# Most probable failure point of a linear margin

## 1. Premises and conventions

A memory cell is described by $n$ mismatch variables $x_1,\dots,x_n$, each the deviation of one device parameter from its nominal value. A margin $M$ is a function of these variables that is positive when an operation on the cell succeeds. The general results below hold under three premises.

**P1, statistics.** The $x_i$ are independent Gaussian variables with mean zero and standard deviations $\sigma_i>0$.

**P2, linearity.** For all values of the $x_i$ the margin is

$$M=M_0+\sum_{i=1}^{n}S_i x_i. \tag{1}$$

Here $M_0$ is the nominal margin, and the sensitivities $S_i=\partial M/\partial x_i$ are constants of either sign, at least one of them nonzero.

**P3, failure.** The cell fails when $M\le 0$. The nominal cell works, so $M_0>0$.

A letter without its index, such as $x$, denotes the vector of all $n$ components, $x\cdot y$ is the scalar product, and $|x|$ is the Euclidean length. The standard normal density and its cumulative distribution are

$$\varphi(z)=\frac{e^{-z^2/2}}{\sqrt{2\pi}},\qquad \Phi(z)=\int_{-\infty}^{z}\varphi(s)\,ds.$$

Since $\varphi$ is even, $\Phi(-z)$ equals the area of the upper tail beyond $z$, which is $\tfrac12\operatorname{erfc}(z/\sqrt2)$. Differentiation gives $\varphi'(z)=-z\varphi(z)$.

By independence, the joint density of the mismatches is the product of the individual densities:

$$f(x)=\prod_{i=1}^{n}\frac{1}{\sigma_i}\,\varphi\!\left(\frac{x_i}{\sigma_i}\right). \tag{2}$$

The **most probable failure point** $x^*$ is defined as the point of the failure region $M\le0$ at which $f$ is largest. The **failure probability** $P_{\rm fail}$ is the integral of $f$ over that region. The first calls for a maximisation and the second for an integration, and one change of coordinates serves both.

## 2. Mismatch in units of standard deviations

Each $x_i$ has mean zero, so the mean of Eq. (1) is $M_0$. With $\mathrm E$ denoting the expectation, independence gives $\mathrm E[x_ix_j]=0$ for $i\ne j$. The cross terms therefore drop out of the variance of the margin:

$$\sigma_M^2=\sum_{i,j}S_iS_j\,\mathrm E[x_ix_j]=\sum_i S_i^2\sigma_i^2. \tag{3}$$

By P1 and P2, $\sigma_M$ is positive. Each product $S_i\sigma_i$ has the unit of the margin, so variables with different units can be combined in this sum.

Now measure each mismatch in its own standard deviation, $u_i=x_i/\sigma_i$. The density of the dimensionless vector $u$ is

$$g(u)=(2\pi)^{-n/2}\,e^{-|u|^2/2}. \tag{4}$$

It differs from $f$ by the constant factor $\prod_i\sigma_i$, so the two densities peak at corresponding points of any region. Equation (4) depends on $u$ through its length and falls as that length grows. Finding the likeliest failing cell is therefore the same as finding the failing point closest to the origin of $u$-space. From here on, "distance" means length in this space.

Define the numbers

$$\alpha_i=\frac{S_i\sigma_i}{\sigma_M},\qquad \beta=\frac{M_0}{\sigma_M}. \tag{5}$$

Equation (3) gives $\sum_i\alpha_i^2=1$, so $\alpha$ is a unit vector, and P3 gives $\beta>0$. Substituting $x_i=\sigma_iu_i$ in Eq. (1) yields

$$M=\sigma_M\,(\beta+\alpha\cdot u). \tag{6}$$

The vector $\alpha$ thus points in the direction in which the margin grows fastest. The failure region is the half-space $\alpha\cdot u\le-\beta$. Its boundary, $M=0$, is perpendicular to $\alpha$: a straight line for two variables, a plane for three and a hyperplane for more.

## 3. The most probable failure point

Split any $u$ into a part along $\alpha$ and a remainder:

$$u=t\,\alpha+v,\qquad t=\alpha\cdot u. \tag{7}$$

The remainder is perpendicular to $\alpha$, because $\alpha\cdot v=\alpha\cdot u-t=0$. The squared distance and the margin become

$$|u|^2=t^2+|v|^2,\qquad M=\sigma_M(\beta+t).$$

A displacement along $v$ therefore lowers the density and leaves the margin unchanged. Failure requires $t\le-\beta$, and since $\beta$ is positive this implies $t^2\ge\beta^2$. Every failing point consequently obeys

$$|u|^2\ge\beta^2+|v|^2\ge\beta^2.$$

The first inequality becomes an equality at $t=-\beta$, and the second at $v=0$. These two conditions fix a single point, which is the unique global minimum of the distance over the failure region:

$$u^*=-\beta\,\alpha,\qquad |u^*|=\beta. \tag{8}$$

To return to physical units, multiply each component by $\sigma_i$ and insert Eqs. (3) and (5):

$$\boxed{\;x_i^*=-\beta\alpha_i\sigma_i=-\frac{M_0\,S_i\,\sigma_i^2}{\sum_j S_j^2\sigma_j^2}\;} \tag{9}$$

The minus sign moves each variable in the direction that reduces the margin. The variance appears because $\sigma_i$ enters twice: once in the direction $\alpha_i$, and once in the conversion from $u_i$ back to $x_i$. A variable with $S_i=0$ stays at its nominal value.

Multiplying Eq. (9) by $S_i$ shows how much margin each variable removes at this point:

$$S_ix_i^*=-\alpha_i^2M_0. \tag{10}$$

The $\alpha_i^2$ add up to one, so the losses add up to $M_0$ and the point lies on the boundary $M=0$. By Eqs. (3) and (5), $\alpha_i^2$ is also the fraction of $\sigma_M^2$ contributed by variable $i$. A variable's share of the variance equals its share of the margin lost at the most probable failure point.

The density at other points can be referred to this one. Expanding the square gives $|u-u^*|^2=|u|^2+2\beta t+\beta^2$, and Eq. (6) gives $t=M/\sigma_M-\beta$. Together they yield

$$|u|^2=\beta^2+|u-u^*|^2-\frac{2\beta M}{\sigma_M}.$$

On the boundary the last term vanishes, and Eq. (4) gives

$$\frac{f(x)}{f(x^*)}=e^{-(|u|^2-\beta^2)/2}=e^{-|u-u^*|^2/2}\qquad(M=0). \tag{11}$$

Along the boundary the density is thus a Gaussian centred on the most probable failure point.

## 4. The failure probability

Complete $\alpha$ to an orthonormal basis $e_1=\alpha,e_2,\dots,e_n$, and let $w_k=e_k\cdot u$ be the coordinates in this basis. The first coordinate $w_1$ is the $t$ of Eq. (7), and the others describe $v$. An orthogonal transformation preserves lengths and has a Jacobian of magnitude one. Equation (4) therefore becomes

$$g(u)\,d^nu=\varphi(t)\,dt\prod_{k=2}^{n}\varphi(w_k)\,dw_k.$$

The density factorises, so $t,w_2,\dots,w_n$ are independent standard normal variables. The failure condition $t\le-\beta$ places no restriction on $w_2,\dots,w_n$, and each of their integrals equals one. What remains is

$$\boxed{\;P_{\rm fail}=\int_{-\infty}^{-\beta}\varphi(t)\,dt=\Phi(-\beta),\qquad \beta=\frac{M_0}{\sqrt{\sum_jS_j^2\sigma_j^2}}\;} \tag{12}$$

The same number $\beta$ thus has two meanings. It is the distance from the nominal cell to the most probable failure point, and it is the nominal margin counted in standard deviations of the Gaussian variable $M=M_0+\sigma_Mt$. At a given $\beta$ the probability does not depend on the number of variables. One tail enters Eq. (12), since the opposite tail, at large positive $t$, consists of cells with more margin than the nominal one.

### Bounds on the tail

Two elementary bounds show how fast the probability falls with $\beta$. For $s>\beta$ we have $s/\beta>1$, and $s\varphi(s)$ is the derivative of $-\varphi(s)$, so

$$\Phi(-\beta)=\int_\beta^\infty\varphi(s)\,ds<\frac1\beta\int_\beta^\infty s\,\varphi(s)\,ds=\frac{\varphi(\beta)}{\beta}.$$

For a lower bound, note that the derivative of $-\varphi(s)/s$ is $(1+s^{-2})\varphi(s)$. Integrating it and using $s^{-2}<\beta^{-2}$ gives

$$\frac{\varphi(\beta)}{\beta}=\int_\beta^\infty(1+s^{-2})\,\varphi(s)\,ds<(1+\beta^{-2})\,\Phi(-\beta).$$

The two results combine to

$$\frac{\beta\,\varphi(\beta)}{1+\beta^2}<P_{\rm fail}<\frac{\varphi(\beta)}{\beta}. \tag{13}$$

The upper bound is $1+\beta^{-2}$ times the lower one, so the bracket tightens as failures become rarer. For later use, define the ratio $\lambda$, whose bounds follow by rearranging Eq. (13):

$$\lambda=\frac{\varphi(\beta)}{\Phi(-\beta)},\qquad \beta<\lambda<\beta+\frac1\beta. \tag{14}$$

## 5. Where the failing cells lie

Selecting the failing cells restricts $t$ to $t\le-\beta$, where its density is $\varphi(t)/\Phi(-\beta)$. The distribution of $v$ is unaffected, because $v$ is independent of $t$. Using $\varphi'=-t\varphi$, directly for the first moment and in an integration by parts for the second, gives

$$\int_{-\infty}^{-\beta}t\,\varphi\,dt=-\varphi(\beta),\qquad \int_{-\infty}^{-\beta}t^2\varphi\,dt=\beta\varphi(\beta)+\Phi(-\beta).$$

After division by $\Phi(-\beta)$, the mean of $t$ among failing cells is $-\lambda$ and its mean square is $1+\beta\lambda$. Its variance is therefore $1-\lambda(\lambda-\beta)$.

Since $x_i=\sigma_i(\alpha_it+v_i)$ and $v_i$ has mean zero, the average failing cell has

$$\mathrm E[x_i\mid\text{fail}]=\frac{\lambda}{\beta}\,x_i^*,\qquad \mathrm E[M\mid\text{fail}]=-\sigma_M(\lambda-\beta). \tag{15}$$

By Eq. (14), the average failing cell lies on the same ray from the origin as $x^*$, farther out by a factor between 1 and $1+\beta^{-2}$. Its margin falls short of zero by less than $\sigma_M/\beta$.

For the scatter about this average, start from the whole population. There $u_i=\alpha_it+v_i$ and $t$ both have unit variance, so independence requires $v_i$ to have variance $1-\alpha_i^2$. Among failing cells this part is unchanged, and it adds to $\alpha_i^2$ times the variance of $t$ found above:

$$\operatorname{Var}(x_i\mid\text{fail})=\sigma_i^2\left[1-\alpha_i^2\,\lambda(\lambda-\beta)\right]. \tag{16}$$

The contribution of $t$ cannot be negative, so the standard deviation of $x_i$ among failing cells is at least $\sigma_i\sqrt{1-\alpha_i^2}$, however large $\beta$ is. The failing cells thus gather near the boundary as $\beta$ grows, while they keep their spread along it.

## 6. Consequences for design

### Single-variable sweeps and equal-sigma corners

For this comparison take all $S_i$ to be nonzero. If one variable is swept with the others held at zero, Eq. (1) reaches zero at $x_i=-M_0/S_i$. The distance of that point is

$$d_i=\frac{M_0}{|S_i|\sigma_i}=\frac{\beta}{|\alpha_i|}\ge\beta. \tag{17}$$

Hence $\Phi(-d_i)\le P_{\rm fail}$. For two or more variables the inequality is strict, and reading the swept distance as the sigma level of the cell understates its failure probability.

An equal-sigma corner shifts every variable by the same number $c$ of standard deviations in its harmful direction, $u_i=-c\operatorname{sign}\alpha_i$. By Eq. (6) it reaches the boundary at

$$c=\frac{\beta}{\sum_i|\alpha_i|}, \tag{18}$$

and its distance is $c\sqrt n$. Because $|\alpha_i|\le1$, the sum is at least $\sum_i\alpha_i^2=1$. By the Cauchy–Schwarz inequality it is at most $\sqrt n$. It follows that $c\le\beta\le c\sqrt n$, so $\Phi(-c)\ge P_{\rm fail}$. The corner coincides with the most probable failure point when all $|\alpha_i|$ are equal.

### Response to changes of the design

Equation (3) gives $\partial\ln\sigma_M/\partial\ln\sigma_i=\alpha_i^2$. With $M_0$ and the sensitivities fixed, this means $\partial\beta/\partial\ln\sigma_i=-\beta\alpha_i^2$. With $\sigma_M$ fixed, $\partial\beta/\partial M_0=1/\sigma_M$. Differentiating Eq. (12) gives $d\ln P_{\rm fail}/d\beta=-\lambda$, and the chain rule then yields

$$\frac{\partial\ln P_{\rm fail}}{\partial\ln\sigma_i}=\lambda\beta\,\alpha_i^2,\qquad \frac{\partial\ln P_{\rm fail}}{\partial M_0}=-\frac{\lambda}{\sigma_M}. \tag{19}$$

To first order, a given fractional reduction of one standard deviation does most for the variable with the largest share $\alpha_i^2$. A change of $M_0$ alone leaves $\alpha$ unchanged and moves the failure point along its ray.

### From one margin to an array

Let an array contain $K$ statistically independent margins with the same $\beta$, and let it work when all of them are positive, with no repair. Its yield is the product of the individual success probabilities:

$$Y=\left[1-\Phi(-\beta)\right]^K. \tag{20}$$

A target yield $Y_{\rm t}$ then fixes the required distance and the required nominal margin through

$$\Phi(-\beta_{\rm req})=1-Y_{\rm t}^{1/K},\qquad M_{0,\rm req}=\beta_{\rm req}\,\sigma_M. \tag{21}$$

The solution is unique because $\Phi$ is strictly increasing.

## 7. A write margin set by pass gate and pull-up

Consider a six-transistor cell in which a storage node holds a high level and is to be written low. The n-channel pass gate (PG) draws current from this node, with its gate on the word line at $V_{WL}$ and its source on the bit line at $V_{BL}$. The p-channel pull-up (PU) feeds current into the node, with its source at the supply $V_{DD}$ and its gate on the opposite storage node. Three assumptions define the model.

**W1, currents.** A transistor with gate overdrive $U>0$ has the saturation current $I=\tfrac12kU^2$, with a fixed gain factor $k$. For $U\le0$ its current is zero. Thresholds do not depend on the terminal voltages.

**W2, write criterion.** The opposite node is held at 0 V. The write counts as successful when the saturation current of the pass gate exceeds that of the pull-up, and as failed otherwise.

**W3, mismatch.** The threshold magnitudes are $V_{T,PG}+x_{PG}$ and $V_{T,PU}+x_{PU}$, where the two deviations obey P1. With this sign convention a positive $x$ weakens either device.

The overdrives are

$$U_{PG}=V_{WL}-V_{BL}-V_{T,PG}-x_{PG},\qquad U_{PU}=V_{DD}-V_{T,PU}-x_{PU}.$$

Put $r=\sqrt{k_{PU}/k_{PG}}$. When both devices conduct, the difference of the currents factorises:

$$I_{PG}-I_{PU}=\tfrac12k_{PG}\,(U_{PG}-rU_{PU})(U_{PG}+rU_{PU}).$$

The last factor is positive, so the current difference has the sign of

$$M=U_{PG}-rU_{PU}. \tag{22}$$

We take this voltage as the write margin. Raising the bit line lowers $U_{PG}$ by the same amount, so $M$ is the rise in bit-line voltage that would make the two currents equal. Although the currents are quadratic in the thresholds, $M$ has the linear form of Eq. (1), with

$$M_0=V_{WL}-V_{BL}-V_{T,PG}-r\,(V_{DD}-V_{T,PU}),\qquad S_{PG}=-1,\qquad S_{PU}=r. \tag{23}$$

Gaussian deviations can also turn a device off, so those cases need checking. If the pass gate is off and the pull-up conducts, the write fails and $M<0$. If the pull-up is off and the pass gate conducts, the write succeeds and $M>0$. Any disagreement between W2 and the sign of $M$ is therefore confined to cells with both devices off. Writing $U^0$ for the nominal overdrives, the failure probabilities under the two criteria differ by at most

$$P_{\rm off}=\Phi(-U^0_{PG}/\sigma_{PG})\,\Phi(-U^0_{PU}/\sigma_{PU}). \tag{24}$$

For $M_0>0$, Eqs. (3) and (9) now give

$$\sigma_M^2=\sigma_{PG}^2+r^2\sigma_{PU}^2,\qquad x_{PG}^*=\frac{M_0\,\sigma_{PG}^2}{\sigma_M^2},\qquad x_{PU}^*=-\frac{M_0\,r\,\sigma_{PU}^2}{\sigma_M^2}. \tag{25}$$

The likeliest write failure combines a weak pass gate, whose threshold is raised, with a strong pull-up, whose threshold magnitude is lowered.

Writing the opposite value engages the other pass gate and the other pull-up. We take the cell to be nominally symmetric and the deviations of all devices in the array to be independent. An array of $N$ cells then has $K=2N$ independent write margins.

## 8. Numerical illustration

The operating conditions are $V_{DD}$ = 0.75 V, $V_{WL}$ = 0.75 V and $V_{BL}$ = 0 V. The array has $N$ = 2 × 10⁷ cells and a target write yield of 0.99. The device parameters in the table are assumed, so the results are those of the model.

| Assumed parameter | Value |
|---|---|
| Pass-gate threshold $V_{T,PG}$ | 0.4 V |
| Pull-up threshold magnitude $V_{T,PU}$ | 0.4 V |
| Gain ratio $k_{PU}/k_{PG}$ | 0.36 |
| Pass-gate standard deviation $\sigma_{PG}$ | 20 mV |
| Pull-up standard deviation $\sigma_{PU}$ | 25 mV |

**Margin and distance.** The gain ratio gives $r$ = 0.60, and Eq. (23) gives $M_0$ = 140 mV. The products $S_i\sigma_i$ are −20 mV for the pass gate and 15 mV for the pull-up. They add in quadrature to $\sigma_M$ = 25 mV, so that $\beta$ = 5.60.

**Failure point.** Equations (5), (8), (10) and (25) give the following values.

| Quantity | Pass gate | Pull-up |
|---|---|---|
| Direction $\alpha_i$ | −0.80 | 0.60 |
| Share $\alpha_i^2$ | 0.64 | 0.36 |
| Normalised shift $u_i^*$ | 4.48 | −3.36 |
| Threshold shift $x_i^*$ (mV) | 89.6 | −84 |
| Margin lost (mV) | 89.6 | 50.4 |

The pass gate takes the larger share although its standard deviation is the smaller one, because the pull-up enters with the factor $r$. At this point the overdrives are $U_{PG}$ = 260 mV and $U_{PU}$ = 434 mV. Both devices conduct, and their saturation currents are equal.

**Probability.** Equation (12) gives $P_{\rm fail}$ = 1.07 × 10⁻⁸ for one write direction. This lies between the bounds 1.07 × 10⁻⁸ and 1.10 × 10⁻⁸ of Eq. (13). The correction for cells with both devices off is at most $P_{\rm off}$ = 5.6 × 10⁻¹¹³, which is negligible beside $P_{\rm fail}$.

**Other points of the boundary.** The next table compares four cells that all have zero margin, using Eqs. (11), (17) and (18).

| Point | $x_{PG}$ (mV) | $x_{PU}$ (mV) | Distance | $f(x)/f(x^*)$ |
|---|---|---|---|---|
| Most probable | 89.6 | −84 | 5.60 | 1 |
| Equal-sigma corner | 80 | −100 | 5.66 | 0.726 |
| Pass gate alone | 140 | 0 | 7 | 1.48 × 10⁻⁴ |
| Pull-up alone | 0 | −233 | 9.33 | 7.83 × 10⁻¹³ |

The pass-gate sweep would suggest a failure probability of $\Phi(-d_{PG})$ = 1.28 × 10⁻¹², which is too low. The corner has $c$ = 4 and would suggest $\Phi(-c)$ = 3.17 × 10⁻⁵, which is too high.

The plot below shows the failure boundary in $u$-space for $M_0$ = 140 mV, $\sigma_{PG}$ = 20 mV and $\sigma_{PU}$ = 25 mV, together with an arc of the circle of constant density whose radius is $\beta$ = 5.60. Cells on or above the straight line fail, and the arc touches this region only at the most probable failure point. The equal-sigma corner and the pass-gate sweep reach the boundary outside the circle, at distances of 5.66 and 7, where the density is lower.

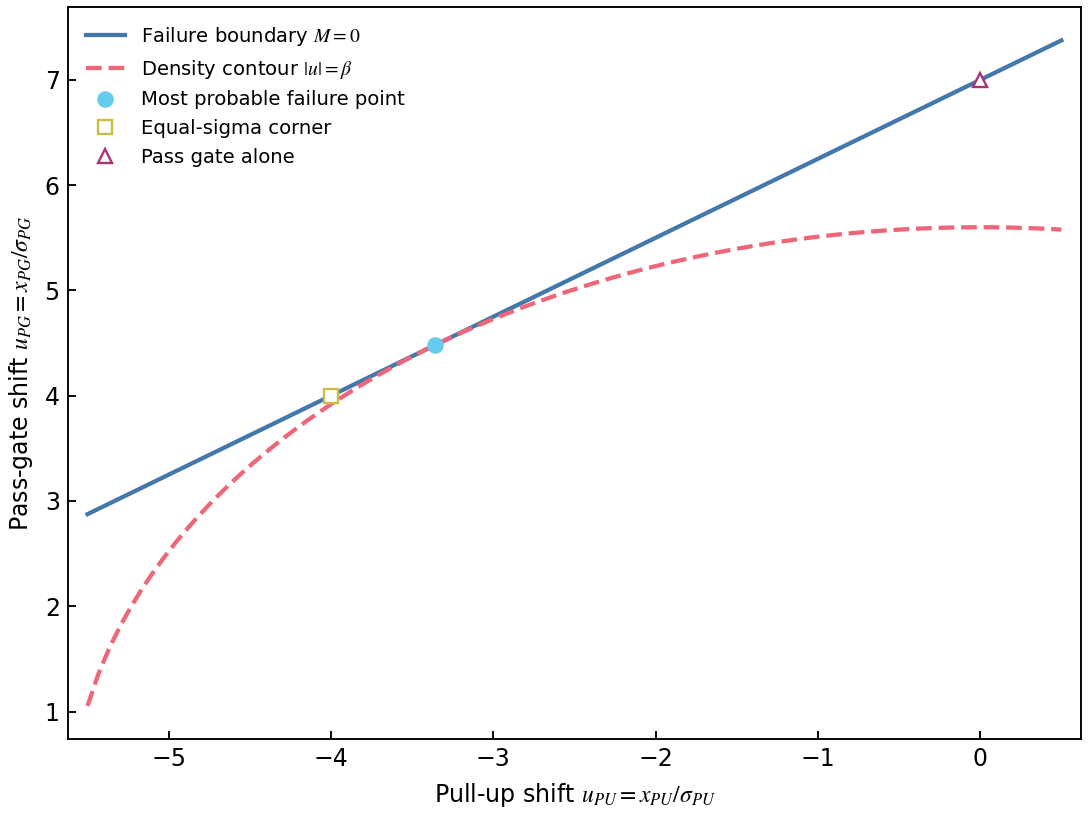

**The failing population.** With $\lambda$ = 5.77, Eq. (15) puts the mean shifts of the failing cells at 92.3 mV for the pass gate and −86.5 mV for the pull-up. Their mean margin is −4.22 mV. By Eq. (16), the shifts scatter about their means with standard deviations of 12.3 mV and 20.2 mV, respectively.

**Yield.** The expected number of failing write margins in the array is $2NP_{\rm fail}$ = 0.429, and Eq. (20) gives a yield of 0.651, below the target. By Eq. (21), the target needs a failure probability of 2.51 × 10⁻¹⁰ per margin, or $\beta_{\rm req}$ = 6.22.

**Meeting the target with less mismatch.** The logarithmic sensitivities $\partial\ln P_{\rm fail}/\partial\ln\sigma_i$ of Eq. (19) are 20.7 for the pass gate and 11.6 for the pull-up. At fixed $M_0$, the spread of the margin must fall to $M_0/\beta_{\rm req}$ = 22.5 mV. Solving the first relation of Eq. (25) for one standard deviation at a time gives either $\sigma_{PG}$ = 16.8 mV or $\sigma_{PU}$ = 17.2 mV. The pass gate needs the smaller fractional reduction.

**Meeting the target with a lower bit line.** With the original mismatch, the nominal margin must rise to 155.5 mV. By Eq. (23), a bit-line level of $V_{BL}$ = −15.5 mV provides this without changing the sensitivities. The most probable failure point then moves out along its ray to $x_{PG}^*$ = 99.5 mV and $x_{PU}^*$ = −93.3 mV, and the model array reaches the write yield of 0.99.